\section{Ponderomotive energy, threshold shift and above-threshold peaks}

\subsection{Conventions and result}

An atom in a laser field can absorb more photons than it needs to ionize. In this process, above-threshold ionization (ATI), each photon number $n$ defines a channel and gives a peak in the electron spectrum. The position of the peak is fixed by the shifts of the ground level and of the threshold in the field, and by the work that the field does on the departing electron.

We use SI units. One nonrelativistic electron, of charge $-e$ and mass $m$, moves in the static potential $V(r)$ of a fixed ion. The potential is smooth and spherically symmetric and behaves as $-e^2/(4\pi\varepsilon_0 r)$ at large $r$, so that the field-free threshold lies at zero energy. The Hamiltonian $H_0=p^2/2m+V$ has eigenstates $|a\rangle$ with energies $W_a$. The ground state $|g\rangle$ is an $s$ state with $W_g=-I_p$. A Rydberg level with effective principal quantum number $\nu$ is bound by $B_\nu=E_h/(2\nu^2)$, where $E_h$ is the Hartree energy. We use the standard property of such a series that, at fixed orbital angular momentum and for $\nu\to\infty$, the normalized wave function near the ion tends to a fixed shape multiplied by $\nu^{-3/2}$.

The field is classical, is polarized along $z$, and has amplitude $E_0$, angular frequency $\omega$ and wavelength $\lambda=2\pi c/\omega$. In the dipole approximation
\begin{equation}
H(t)=H_0+eE_0z\cos\omega t,\qquad I=\tfrac12\varepsilon_0cE_0^2,
\label{eq:H}
\end{equation}
where $I$ is the cycle-averaged intensity. The envelope changes over many cycles and over distances large compared with the atom, so each ionization event takes place at a definite local value of $E_0$. The energy of a level in the field means its quasienergy: the constant $W$ in a solution of the form $e^{-iWt/\hbar}$ times a function of period $2\pi/\omega$. We take the branch that tends to $W_a$ as $E_0\to0$ and call the real part of $W-W_a$ the shift $\delta_a$.

The drift energy $K$ of a freed electron is the kinetic energy of its cycle-averaged motion, far from the ion. A pulse is called short if it ends before the electron has crossed an appreciable part of the focus, and long if the electron leaves the focus before the envelope has changed appreciably.

We shall show in two ways that the threshold and the high Rydberg levels rise by the ponderomotive energy
\begin{equation}
U_p=\frac{e^2E_0^2}{4m\omega^2}=\frac{e^2I\lambda^2}{8\pi^2\varepsilon_0mc^3}.
\label{eq:Up}
\end{equation}
Numerically, $U_p$ is 9.34 × 10⁻¹⁴ eV multiplied by $I$ in W/cm$^2$ and by the square of $\lambda$ in $\mu$m. The ATI peaks are detected at
\begin{align}
K_n^{\rm short}&=n\hbar\omega-I_p-U_p+\delta_g,\label{eq:short}\\
K_n^{\rm long}&=n\hbar\omega-I_p+\delta_g,\label{eq:long}
\end{align}
with $U_p$ and $\delta_g$ taken at the place and time of emission. For either pulse length, channel $n$ closes when
\begin{equation}
U_p-\delta_g=n\hbar\omega-I_p.
\label{eq:close}
\end{equation}
When the ground-level shift is dropped, the peaks lie at $n\hbar\omega-I_p-U_p$ and at $n\hbar\omega-I_p$ respectively, and the channel closes at $U_p=n\hbar\omega-I_p$.

\subsection{First derivation: polarizability and the sum rule}

\subsubsection*{The second-order shift}

Take a level $a$ that is not degenerate with another state of the same parity and magnetic quantum number. Write the perturbation as $G(e^{i\omega t}+e^{-i\omega t})$ with $G=eE_0z/2$, and seek a solution
\begin{equation}
|\psi\rangle=e^{-i(W_a+\delta_a)t/\hbar}\left(|a\rangle+|u_+\rangle e^{-i\omega t}+|u_-\rangle e^{i\omega t}+\cdots\right),
\end{equation}
in which $|u_\pm\rangle$ are of first order in $E_0$ and $\delta_a$ is of second order. The first-order terms of the Schr\"odinger equation give
\begin{equation}
(W_a\pm\hbar\omega-H_0)|u_\pm\rangle=G|a\rangle .
\end{equation}
The time-independent terms of second order, projected on $\langle a|$, give $\delta_a=\langle a|G|u_+\rangle+\langle a|G|u_-\rangle$. We insert a complete set of states and write $\hbar\omega_{ka}=W_k-W_a$ and $z_{ka}=\langle k|z|a\rangle$. Then
\begin{equation}
\delta_a=-\frac{e^2E_0^2}{4\hbar}\sum_k|z_{ka}|^2\left(\frac1{\omega_{ka}-\omega}+\frac1{\omega_{ka}+\omega}\right)=-\frac14\alpha_aE_0^2,
\label{eq:stark}
\end{equation}
where the dynamic polarizability and the oscillator strengths are
\begin{equation}
\alpha_a=\frac{e^2}{m}\sum_k\frac{f_{ka}}{\omega_{ka}^2-\omega^2},\qquad f_{ka}=\frac{2m\omega_{ka}}{\hbar}|z_{ka}|^2 .
\label{eq:alpha}
\end{equation}
The sums include an integral over the continuum. We require that no discrete level be resonant. If the continuum contains the point $\omega_{ka}=\omega$, the shift is given by the principal value of the integral.

\subsubsection*{The sum rule}

Since $V$ commutes with $z$, we have $[H_0,z]=-i\hbar p_z/m$ and $[z,[H_0,z]]=\hbar^2/m$. The expectation value of the double commutator in the state $a$ is $2\sum_k\hbar\omega_{ka}|z_{ka}|^2$. Equating the two expressions gives the Thomas--Reiche--Kuhn sum rule,
\begin{equation}
\sum_kf_{ka}=1 .
\label{eq:trk}
\end{equation}
In Eq.~\eqref{eq:alpha} we now use the identity
\begin{equation}
\frac1{\omega_{ka}^2-\omega^2}=-\frac1{\omega^2}\left(1+\frac{\omega_{ka}^2}{\omega^2-\omega_{ka}^2}\right).
\end{equation}
The first term in the bracket is summed by Eq.~\eqref{eq:trk}, with the result
\begin{equation}
\alpha_a=-\frac{e^2}{m\omega^2}(1+\rho_a),\qquad \delta_a=U_p(1+\rho_a),\qquad
\rho_a=\sum_k\frac{f_{ka}\,\omega_{ka}^2}{\omega^2-\omega_{ka}^2}.
\label{eq:rho}
\end{equation}
We call the electron loosely bound when $|\rho_a|\ll1$. Such an electron contributes the negative polarizability $-e^2/(m\omega^2)$, and its level rises by $U_p$.

\subsubsection*{Rydberg levels, threshold and ground level}

To show that $\rho_a$ vanishes at the top of a Rydberg series, introduce the force $F=-\partial V/\partial z$, for which $[H_0,p_z]=-i\hbar F$. The commutators of $H_0$ with $z$ and $p_z$ give $|(p_z)_{ka}|=m|\omega_{ka}z_{ka}|$ and $|F_{ka}|=m\omega_{ka}^2|z_{ka}|$, and hence
\begin{equation}
|f_{ka}|\,\omega_{ka}^2=\frac{2}{m\hbar}\,|(p_z)_{ka}|\,|F_{ka}|=\frac{2|F_{ka}|^2}{m\hbar|\omega_{ka}|}.
\label{eq:force}
\end{equation}
The force falls as $r^{-2}$, so $\langle F^2\rangle$ is determined by the region near the ion and scales as $\nu^{-3}$. The virial theorem gives $\langle p_z^2\rangle\propto\nu^{-2}$.

Split the sum for $\rho_a$ at $|\omega_{ka}|=\omega/2$. In the low-frequency part the denominator is at least $3\omega^2/4$. The first form in Eq.~\eqref{eq:force} and the Cauchy--Schwarz inequality then give
\begin{equation}
|\rho_a^{\rm low}|\le\frac{8}{3m\hbar\omega^2}\sqrt{\langle p_z^2\rangle\langle F^2\rangle}\propto\nu^{-5/2}.
\end{equation}
In the remaining part $|\omega_{ka}|$ is bounded away from zero, and by the second form in Eq.~\eqref{eq:force} each term carries a factor $|F_{ka}|^2\propto\nu^{-3}$. This part vanishes as well, provided that no discrete level comes into resonance and the continuum matrix elements are smooth at the pole. Thus $\delta_a\to U_p$ as $\nu\to\infty$, and the threshold, which is the limit of the series, rises by $U_p$.

A continuum state is labeled by its energy $K$ far from the ion, where the electron is free. A free electron is the limit $\Omega\to0$ of an electron in a harmonic well of frequency $\Omega$. In that well every allowed transition has $\omega_{ka}=\pm\Omega$, so Eqs.~\eqref{eq:trk} and \eqref{eq:rho} give $\rho_a=\Omega^2/(\omega^2-\Omega^2)$ for every level. This tends to zero whatever the energy of the level. The continuum state therefore lies at $K+U_p$.

For the ground state every $f_{kg}$ is nonnegative. Let $\omega$ lie below the lowest allowed transition frequency $\omega_1$. Then every denominator in Eq.~\eqref{eq:alpha} is at least $\omega_1^2-\omega^2$, and the sum rule gives
\begin{equation}
\delta_g=-\kappa U_p,\qquad 0<\kappa=\frac{m\omega^2\alpha_g}{e^2}\le\frac{\omega^2}{\omega_1^2-\omega^2}.
\label{eq:kappa}
\end{equation}
The ground level moves down, and the ionization energy in the field is $I_p+(1+\kappa)U_p$. For $\omega\ll\omega_1$ the bound gives $\kappa\ll1$, which is the condition for dropping $\delta_g$ beside $U_p$.

\subsubsection*{Peak positions}

Each absorption of a photon contributes a factor $e^{-i\omega t}$ to a transition amplitude. Over a time $T$, the amplitude for a net absorption of $n$ photons from the shifted ground level into the shifted continuum is therefore proportional to
\begin{equation}
\int_0^T\exp\left[\frac{i}{\hbar}\left(K+U_p+I_p-\delta_g-n\hbar\omega\right)t\right]dt .
\end{equation}
Its squared modulus peaks where the inner bracket vanishes and has its first zeros at a distance $2\pi\hbar/T$ on either side. When $T$ spans many cycles the peaks are separate, and electrons are released with the drift energies
\begin{equation}
K_n=n\hbar\omega-I_p-U_p+\delta_g .
\label{eq:birth}
\end{equation}
A final state exists for $K_n>0$, so the channel closes at the point given by Eq.~\eqref{eq:close}.

Through the envelope, $U_p$ depends on the position $\mathbf R$ of the electron and on time. We assume that the electron follows the envelope adiabatically, so that its level shift acts as a potential energy for the slow motion, with Hamiltonian $P^2/2m+U_p(\mathbf R,t)$. Hamilton's equations give
\begin{equation}
\frac{dK}{dt}=-\dot{\mathbf R}\cdot\nabla U_p,\qquad \frac{d}{dt}(K+U_p)=\frac{\partial U_p}{\partial t}.
\label{eq:work}
\end{equation}
In the short-pulse limit the displacement during the pulse, measured in focal widths, tends to zero. By the first equation no work is done, and the detected energy is $K_n$, which is Eq.~\eqref{eq:short}. In the long-pulse limit $\partial U_p/\partial t$ vanishes during the escape. By the second equation $K+U_p$ is conserved, and since $U_p=0$ outside the focus the detected energy is $K_n+U_p$, which is Eq.~\eqref{eq:long}.

\subsection{Second derivation: the oscillating frame}

\subsubsection*{Removing the field from the kinetic energy}

This route makes no expansion in the field-free states. It starts from the vector potential and the quiver motion of a free classical electron,
\begin{equation}
A(t)=-\frac{E_0}{\omega}\sin\omega t,\qquad \xi(t)=\xi_0\cos\omega t,\qquad \xi_0=\frac{eE_0}{m\omega^2},
\end{equation}
which satisfy $-\dot A=E_0\cos\omega t$ and $m\dot\xi=eA$. Substituting $\psi=e^{ieAz/\hbar}\chi$ in the Schr\"odinger equation for the Hamiltonian \eqref{eq:H} cancels the term linear in $z$ and leaves
\begin{equation}
i\hbar\frac{\partial\chi}{\partial t}=\left[\frac{p^2}{2m}+\dot\xi\,p_z+\frac{e^2A^2}{2m}+V\right]\chi .
\label{eq:vel}
\end{equation}
The third term is the kinetic energy of the quiver motion,
\begin{equation}
\frac{e^2A^2}{2m}=\frac{e^2E_0^2}{2m\omega^2}\sin^2\omega t=U_p(1-\cos2\omega t),
\end{equation}
whose cycle average is the $U_p$ of Eq.~\eqref{eq:Up}. It contains no operator and is removed by a phase factor. The second term generates a translation by $\xi(t)$ and is removed by passing to the coordinate $\mathbf r'=\mathbf r-\xi(t)\hat{\mathbf z}$. The three steps together form the Kramers--Henneberger transformation,
\begin{equation}
\psi(\mathbf r,t)=e^{-iU_pt/\hbar}\exp\left[\frac{ieAz}{\hbar}+\frac{iU_p}{2\hbar\omega}\sin2\omega t\right]\phi(\mathbf r',t).
\label{eq:KH}
\end{equation}
The time derivative of $\phi$ at fixed $\mathbf r$ supplies the term $\dot\xi p_z\phi$, which cancels its counterpart in Eq.~\eqref{eq:vel}. What remains is
\begin{equation}
i\hbar\frac{\partial\phi}{\partial t}=\left[\frac{p^2}{2m}+V\bigl(\mathbf r'+\xi(t)\hat{\mathbf z}\bigr)\right]\phi .
\label{eq:frame}
\end{equation}
In this frame the field appears as an oscillation of the ion. Apart from $e^{-iU_pt/\hbar}$, the transformation \eqref{eq:KH} is periodic in time. Every quasienergy of the original problem therefore exceeds the corresponding quasienergy of Eq.~\eqref{eq:frame} by $U_p$, for any value of $E_0$.

\subsubsection*{Threshold and channels}

For $V=0$, Eq.~\eqref{eq:frame} is solved by plane waves of momentum $\hbar\mathbf k$ and energy $K=\hbar^2k^2/2m$. Equation~\eqref{eq:KH} turns them into Volkov waves, with mechanical momentum $\hbar\mathbf k+eA\hat{\mathbf z}$ and quasienergy $K+U_p$. Since $A$ averages to zero, $\hbar\mathbf k$ is the drift momentum, and the mean kinetic energy is also $K+U_p$.

With the ion present, the potential in Eq.~\eqref{eq:frame} at large $r'$ is the static Coulomb tail plus a time-dependent part that falls as $r'^{-2}$. It vanishes at infinity, so the continuum in the oscillating frame begins at zero. In the original frame the threshold lies at $U_p$.

By Floquet's theorem the periodic Hamiltonian has solutions with a definite quasienergy. We assume that the ground state evolves into one such solution, with outgoing waves at infinity and
\begin{equation}
W=-I_p+\delta_g-\frac{i\Gamma}{2},\qquad \Gamma\ll\hbar\omega,
\end{equation}
where $\Gamma/\hbar$ is the ionization rate. The corresponding $\phi$ has the Fourier series
\begin{equation}
\phi(\mathbf r',t)=e^{-i(W-U_p)t/\hbar}\sum_n\phi_n(\mathbf r')\,e^{-in\omega t}.
\end{equation}
Different harmonics are coupled by the time-dependent part of the potential. At large $r'$ this coupling dies away and each harmonic obeys
\begin{equation}
\left[\frac{p^2}{2m}-\frac{e^2}{4\pi\varepsilon_0r'}\right]\phi_n=(W-U_p+n\hbar\omega)\,\phi_n .
\end{equation}
The real part of the energy on the right is
\begin{equation}
K_n=n\hbar\omega-I_p+\delta_g-U_p .
\label{eq:floquet}
\end{equation}
For $K_n>0$ the harmonic is an outgoing wave and gives a peak of width $\Gamma$ at the drift energy $K_n$. For $K_n<0$ it decays with distance and carries no electrons away. The boundary between the two cases is the closing condition \eqref{eq:close}.

\subsubsection*{Rydberg levels}

For a level whose motion is slow compared with the field, we drop the coupling between harmonics, which amounts to replacing the potential in Eq.~\eqref{eq:frame} by its cycle average $\bar V$. The averages of $\xi$ and $\xi^2$ are $0$ and $\xi_0^2/2$, so a Taylor expansion gives
\begin{equation}
\bar V=V+\frac{\xi_0^2}{4}\frac{\partial^2V}{\partial z^2}+O(\xi_0^4).
\end{equation}
We treat $\bar V-V$ to first order and restore the $U_p$ of the transformation:
\begin{equation}
\delta_a=U_p+\frac{\xi_0^2}{4}\left\langle a\left|\frac{\partial^2V}{\partial z^2}\right|a\right\rangle .
\label{eq:ryd}
\end{equation}
The second derivative falls as $r^{-3}$, so its expectation value is determined near the ion and scales as $\nu^{-3}$. The high Rydberg levels thus move with the threshold.

\subsubsection*{Escape from the focus}

The departing electron is treated as a classical particle under the Lorentz force. Write the electric field as $\mathbf E=\mathrm{Re}\,(\mathbf E_0e^{-i\omega t})$, with a complex amplitude that depends on position and has modulus $E_0$. For a slow envelope, Faraday's law gives the magnetic field $\mathbf B$ the amplitude $\nabla\times\mathbf E_0/(i\omega)$. Split the position into a drift $\mathbf R$ and a quiver $\boldsymbol\xi$. We assume that the speed is small compared with $c$, and that the quiver and the drift per cycle are small compared with the length on which $\mathbf E_0$ varies. To lowest order $\boldsymbol\xi$ then has the amplitude $e\mathbf E_0/(m\omega^2)$, and $\dot{\boldsymbol\xi}$ has the amplitude $-ie\mathbf E_0/(m\omega)$.

Expand the force about $\mathbf R$ to first order in $\boldsymbol\xi$ and average over a cycle. The mean product of two oscillations is half the real part of one amplitude times the conjugate of the other, so
\begin{align}
m\ddot{\mathbf R}&=-e\,\overline{(\boldsymbol\xi\cdot\nabla)\mathbf E+\dot{\boldsymbol\xi}\times\mathbf B}\nonumber\\
&=-\frac{e^2}{2m\omega^2}\,\mathrm{Re}\left[(\mathbf E_0\cdot\nabla)\mathbf E_0^*+\mathbf E_0\times(\nabla\times\mathbf E_0^*)\right].
\end{align}
The bracket equals $\sum_iE_{0i}\nabla E_{0i}^*$, whose real part is $\tfrac12\nabla|\mathbf E_0|^2$. Hence
\begin{equation}
m\ddot{\mathbf R}=-\nabla U_p .
\label{eq:lorentz}
\end{equation}
In a short pulse of duration $\tau$ and focal width $w$, this force delivers an impulse of order $U_p\tau/w$, which vanishes in the short-pulse limit. The drift energy stays at the value \eqref{eq:floquet}, and Eq.~\eqref{eq:short} follows. In a long pulse the force is static during the escape, and its work from the point of emission to the field-free region is the value of $U_p$ at that point. The mean quiver energy is converted into drift energy, and Eq.~\eqref{eq:long} follows. The shift $\delta_g$ belongs to the initial state and is not restored.

\subsection{What each route assumes}

Both routes assume one nonrelativistic electron in a static ionic potential, a classical linearly polarized field, and the dipole approximation at the atom. Both need an envelope that spans many cycles and a ground state that follows it and survives for many cycles. Equations~\eqref{eq:short} and \eqref{eq:long} are the two limits of the ratio of pulse duration to escape time. They give the energy of an electron emitted at a stated intensity, and leave open how many electrons are emitted there.

The first route is an expansion to second order in $E_0$. It requires small admixtures, $|eE_0z_{ka}|\ll\hbar|\omega_{ka}\pm\omega|$ for the discrete levels, and the nonresonance and smoothness conditions stated above. The limit $\nu\to\infty$ is taken after the expansion, so this route establishes the coefficient of $E_0^2$ in the threshold shift and leaves higher orders undetermined. It takes as a premise that the shift acts as a potential energy during the escape. In return it gives explicit sums for $\delta_g$ and $\rho_a$, without requiring $\omega$ to be large compared with the transition frequencies.

The second route obtains the threshold shift from a unitary transformation, with no expansion in $E_0$. It therefore shows that, for the Hamiltonian \eqref{eq:H}, the threshold shift has no terms beyond $E_0^2$. It assumes a single long-lived Floquet state and leaves $\delta_g$ as a parameter of that state. Its formula \eqref{eq:ryd} for bound levels needs two further premises: the coupling between harmonics can be dropped, and $\xi_0$ is small on the scale over which $V$ varies in the region that the state occupies. It derives the force during the escape, on the premises of classical motion and a slowly varying field amplitude.

The two expressions for a bound level agree when both $\rho_a$ and $\sum_kf_{ka}\omega_{ka}^2$ are dominated by transitions with $|\omega_{ka}|\ll\omega$. For these transitions the denominator in Eq.~\eqref{eq:rho} reduces to $\omega^2$, so $\rho_a\simeq\omega^{-2}\sum_kf_{ka}\omega_{ka}^2$. The expectation value of $[p_z,[H_0,p_z]]=\hbar^2\,\partial^2V/\partial z^2$ gives
\begin{equation}
\sum_kf_{ka}\omega_{ka}^2=\frac1m\left\langle\frac{\partial^2V}{\partial z^2}\right\rangle .
\end{equation}
Since $U_p/(m\omega^2)=\xi_0^2/4$, the term $U_p\rho_a$ of Eq.~\eqref{eq:rho} becomes the second term of Eq.~\eqref{eq:ryd}.

\subsection{Freeman resonances in a model of magnesium}

Let the ground level lie at $-I_p-\kappa U_p$ and a Rydberg level at $-B_\nu+U_p$. Their separation grows with intensity and equals $N\hbar\omega$ when $U_p$ reaches
\begin{equation}
U_\nu=\frac{N\hbar\omega-I_p+B_\nu}{1+\kappa}.
\label{eq:res}
\end{equation}
If the selection rules allow the $N$-photon transition, ionization at this intensity passes resonantly through the Rydberg level; this is a Freeman resonance. We assume that the $N$-photon coupling is too weak to displace the crossing. Because $B_\nu>0$, the resonance lies above the intensity at which channel $N$ closes. Inserting $U_\nu$ in Eqs.~\eqref{eq:short} and \eqref{eq:long}, with $n=N+j$ for $j$ further photons, gives
\begin{equation}
K^{\rm short}=j\hbar\omega-B_\nu,\qquad K^{\rm long}=(N+j)\hbar\omega-I_p-\kappa U_\nu .
\label{eq:freeman}
\end{equation}
Neither energy depends on the peak intensity, as long as that intensity suffices to reach $U_\nu$. In a short pulse the resonant lines reproduce the field-free spacings of the Rydberg series. In a long pulse the spacings are multiplied by $\kappa/(1+\kappa)$, and for $\kappa\to0$ the lines merge at $n\hbar\omega-I_p$.

As a model for magnesium, take an atom with one active electron, an assumed ionization energy $I_p$ of 7.6 eV and an assumed value $\kappa$ of 0.2 at the wavelength 800 nm. The model has an $f$ series with an assumed quantum defect of zero and with $\rho_a=0$, and its shifts are taken to be linear in $I$ throughout. The numbers that follow are those of this model.

The photon energy is 1.550 eV, so weak-field ionization needs five photons. At a peak intensity of 10 TW/cm$^2$, the threshold rises by 0.598 eV and the ground level falls by 0.120 eV. By Eq.~\eqref{eq:close}, channel 5 closes at 2.08 TW/cm$^2$ and channel 6 at 23.7 TW/cm$^2$, so channel 6 is the lowest open one at the peak. Its weak-field energy $6\hbar\omega-I_p$ is 1.699 eV. An electron emitted in this channel at the peak intensity is detected at 0.982 eV after a short pulse and at 1.579 eV after a long one.

Five photons connect the $s$ ground state to odd-parity levels with orbital angular momentum up to 5, which include the $f$ series. Equations~\eqref{eq:res} and \eqref{eq:freeman} with $N=5$ and $j=1$ give the following resonance intensities $I_\nu$ and line positions.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\nu$ & $B_\nu$ (eV) & $I_\nu$ (TW/cm$^2$) & $K^{\rm short}$ (eV) & $K^{\rm long}$ (eV)\\
\hline
4 & 0.850 & 13.94 & 0.699 & 1.532\\
5 & 0.544 & 9.67 & 1.006 & 1.583\\
6 & 0.378 & 7.35 & 1.172 & 1.611\\
7 & 0.278 & 5.95 & 1.272 & 1.628\\
\hline
\end{tabular}
\end{center}

On the rising edge of the pulse, channel 5 closes first, and the levels then pass through resonance in order of decreasing $\nu$. The chosen peak intensity reaches the resonances with $\nu\ge5$ and falls short of that with $\nu=4$.

The resonance condition \eqref{eq:res} appears as a crossing of lines when the Rydberg levels $-B_\nu+U_p$ and the ground level raised by five photons, $-I_p-\kappa U_p+5\hbar\omega$, are plotted against intensity, here for the model at 800 nm with $\kappa$ equal to 0.2. The threshold rises through the slowly falling ground-level line at 2.08 TW/cm$^2$, where channel 5 closes. The Rydberg levels run parallel to the threshold and cross that line one after another at the intensities $I_\nu$, the level $\nu=4$ only at 13.94 TW/cm$^2$, beyond the peak intensity of 10 TW/cm$^2$.

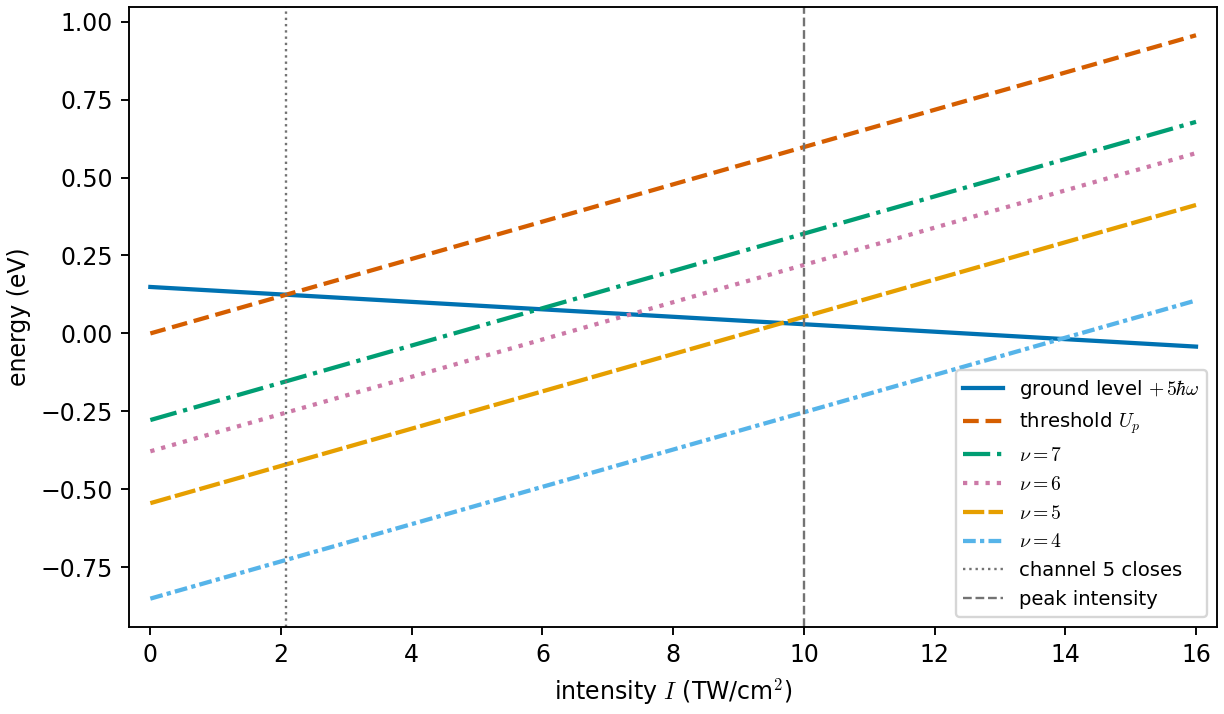

To locate the change from short to long pulses, assume the profile $U_p=U_0\exp(-x^2/w^2-t^2/\tau^2)$, with $x$ measured along the path of an electron emitted at $x=0$ and $t=0$ with drift speed $v$. To lowest order in $U_0/K$ the path is $x=vt$, and the work done by the force \eqref{eq:lorentz} is
\begin{equation}
\Delta K=\int_0^\infty\frac{2U_0v^2t}{w^2}\exp\left[-\left(\frac{v^2}{w^2}+\frac1{\tau^2}\right)t^2\right]dt=U_0\,\frac{s^2}{1+s^2},\qquad s=\frac{v\tau}{w}.
\end{equation}
For channel 8 at the peak intensity, the drift energy at emission is 4.08 eV and $U_0/K$ is 0.15. With an assumed width $w$ of 0.02 mm, half of $U_0$ is recovered when $\tau$ equals $w/v$, which is 16.7 ps. A pulse with $\tau$ of 50 fs returns a fraction 9.0 × 10⁻⁶ of $U_0$, so its peak lies at the short-pulse position \eqref{eq:short}. For $\tau\gg w/v$ the fraction tends to one and the peak moves to the long-pulse position \eqref{eq:long}.